# When does an inverted-pyramid pit in HVPE GaN open, and when does it fill?

**Question.** I am modelling a GaN layer grown by hydride vapour phase epitaxy. Its flat c-plane surface contains a large pit, an inverted hexagonal pyramid with six equal facets. The c-plane grows at 30 nm/s, and the pit starts with a half-width of 50 µm. I assume a facet inclination of 60° to the c-plane.

The run has two stages with the same c-plane rate. In the first, which adds 300 µm of c-plane growth, I assume a facet growth rate of 12 nm/s, measured along the facet normal. In the second I assume 20 nm/s. Both facet rates are below the c-plane rate. Does the pit widen in both stages? If it fills, how much further growth does that take?

---

**Answer.** It widens in the first stage and fills in the second. The facet rate has to be compared with $v_c\cos\theta$, not with $v_c$:

$$
\frac{dr}{dh}=\frac{1}{\tan\theta}\left[1-\frac{v_f}{v_c\cos\theta}\right],
\qquad \text{filling if } v_f>v_c\cos\theta .
$$

Below are two derivations, one that follows an edge and one that balances volumes.

## Conventions

- $\theta$ is the angle between a facet and the c-plane, with $0<\theta<90^\circ$.
- $v_c>0$ and $v_f\ge 0$ are growth rates along the respective surface normals, pointing from solid to gas.
- $h$ is the height of the c-plane surface above its starting position, so $dh=v_c\,dt$.
- $r$ is the half-width of the mouth, measured from the pit axis perpendicularly to a rim edge. The distance to a corner of the hexagon is $2r/\sqrt3$, so it grows or shrinks together with $r$.

The facets stay plane, $\theta$ stays fixed, and no further facet appears. The pit stays separate from its neighbours, and its apex lies inside the GaN layer.

## Derivation 1: follow the rim

Take a vertical section through the pit axis, perpendicular to one rim edge. Let $x$ be the distance from the axis towards that edge and $z$ the height, with $z=0$ at the starting c-plane surface.

The facet rises outward with slope $\tan\theta$. Its unit normal into the gas therefore points inward and upward:

$$
\mathbf n=(-\sin\theta,\ \cos\theta).
$$

At $t=0$ the facet passes through the rim point $(r_0,0)$. For constant rates it advances by $v_f t$ along $\mathbf n$, so its equation is

$$
-x\sin\theta+z\cos\theta=-r_0\sin\theta+v_f t .
$$

The c-plane surface is at

$$
z=v_c t .
$$

The rim lies on both. Setting $x=r$ and inserting the second equation into the first gives

$$
-r\sin\theta+v_c t\cos\theta=-r_0\sin\theta+v_f t,
$$

and hence

$$
r=r_0+\left(\frac{v_c}{\tan\theta}-\frac{v_f}{\sin\theta}\right)t .
$$

The two terms are competing motions. The rising c-plane meets the sloping facet farther out, which moves the rim outward at $v_c/\tan\theta$. The facet itself, viewed at fixed height, moves inward at $v_f/\sin\theta$.

Differentiate and divide by $dh/dt=v_c$:

$$
\frac{dr}{dh}=\frac{1}{\tan\theta}-\frac{v_f}{v_c\sin\theta}
=\frac{1}{\tan\theta}\left[1-\frac{v_f}{v_c\cos\theta}\right].
$$

If the rates vary with time, the same argument applies to each short interval, so the differential equation holds with the instantaneous rates.

Since $\tan\theta>0$, the bracket decides the sign:

- $v_f<v_c\cos\theta$: the pit opens.
- $v_f=v_c\cos\theta$: the half-width stays constant.
- $v_f>v_c\cos\theta$: the half-width shrinks.

The depth of the pointed pit is $r\tan\theta$. It vanishes together with $r$, so a pit whose half-width shrinks to zero is filled.

## Derivation 2: balance the empty volume

This route does not track the rim. It follows the volume of the empty pyramid, closed at the top by an imaginary lid level with the c-plane surface.

**Mouth area.** A regular hexagon whose edges lie at distance $r$ from its centre has area

$$
A=2\sqrt3\,r^2 .
$$

**Empty volume.** The pyramid has depth $r\tan\theta$, so

$$
V=\frac13 A\,r\tan\theta=\frac{2\sqrt3}{3}\,r^3\tan\theta .
$$

**Facet area.** Seen from above, the six facets cover the mouth once, without overlap. Each is tilted by $\theta$, so their total area is

$$
S=\frac{A}{\cos\theta}=\frac{2\sqrt3\,r^2}{\cos\theta}.
$$

The volume of a region changes at a rate equal to the outward normal velocity of its boundary, integrated over that boundary. The lid moves outward, away from the empty region, at $v_c$. The facets move into the region at $v_f$. Therefore

$$
\frac{dV}{dt}=A v_c-S v_f
=2\sqrt3\,r^2\left(v_c-\frac{v_f}{\cos\theta}\right).
$$

Differentiating the volume formula at fixed $\theta$ gives

$$
\frac{dV}{dt}=2\sqrt3\,r^2\tan\theta\,\frac{dr}{dt}.
$$

Equate the two expressions. For an open pit, $r>0$, the factor $2\sqrt3\,r^2$ cancels:

$$
\tan\theta\,\frac{dr}{dt}=v_c-\frac{v_f}{\cos\theta}.
$$

Division by $v_c\tan\theta$ gives

$$
\frac{dr}{dh}=\frac{1}{\tan\theta}\left[1-\frac{v_f}{v_c\cos\theta}\right].
$$

The criterion now has a volumetric meaning. The pit fills when the solid deposited on its facets per unit time, $Sv_f$, exceeds the new empty volume created beneath the rising lid, $Av_c$. Because $S/A=1/\cos\theta$, the facets can win this competition with a normal rate smaller than $v_c$.

## Your two-stage run

For the assumed inclination, the critical facet rate $v_c\cos\theta$ is 15 nm/s.

| | Stage 1 | Stage 2 |
|---|---:|---:|
| Facet rate $v_f$ (nm/s) | 12 | 20 |
| $dr/dh$ | 0.115 | −0.192 |
| Behaviour | opens | fills |

With constant rates, the half-width after the first stage, of thickness $h_1$, is

$$
r_1=r_0+h_1\left(\frac{dr}{dh}\right)_1 ,
$$

which gives 84.6 µm. The pit is then 147 µm deep.

In the second stage, setting the half-width to zero gives the additional c-plane growth needed for closure:

$$
h_2=\frac{r_1\tan\theta}{v_f/(v_c\cos\theta)-1},
\qquad v_f>v_c\cos\theta .
$$

Here $v_f$ is the second-stage rate. The result is **440 µm of further growth**, or 740 µm over both stages. These thicknesses belong to the model with your assumed angle and facet rates.

The facet rates of your two stages are compared here with the critical rate $v_c\cos\theta$ at other inclinations, with $v_c$ held at 30 nm/s. A facet rate below the curve opens the pit, and one above it makes the pit shrink. At these rates the pit opens in the first stage and shrinks in the second only if the inclination lies between 48.2° and 66.4°.

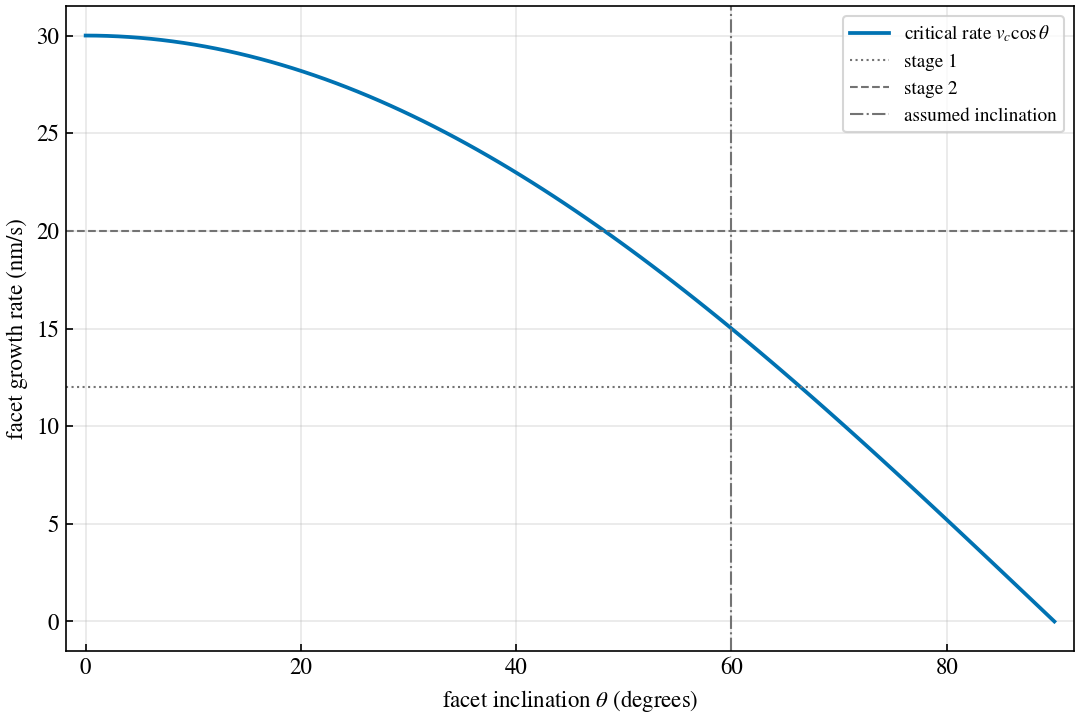

## What each route assumes

Both routes use the plane surfaces, fixed inclination and prescribed normal rates stated above. They differ in how much of the pit they need.

**The rim derivation is local.** It needs one facet meeting the c-plane along an edge. The number of facets, the shape of the mouth and the existence of an apex do not enter the equation for $dr/dh$. If the facets have different rates, the equation applies to each edge separately, with $r$ measured from a fixed vertical line. The apex enters when $r=0$ is identified with a filled pit.

**The volume derivation is global.** It assumes that six equal facets meet at an apex and keep the pit a regular pyramid, so that the single length $r$ fixes the mouth area, facet area and volume. It also assumes that the mouth is level and that all facets share the same $v_f$. In return, it needs no equation for the path of any surface or edge.

The closure formula for $h_2$ also requires the ratio $v_f/v_c$ to remain constant throughout the filling stage.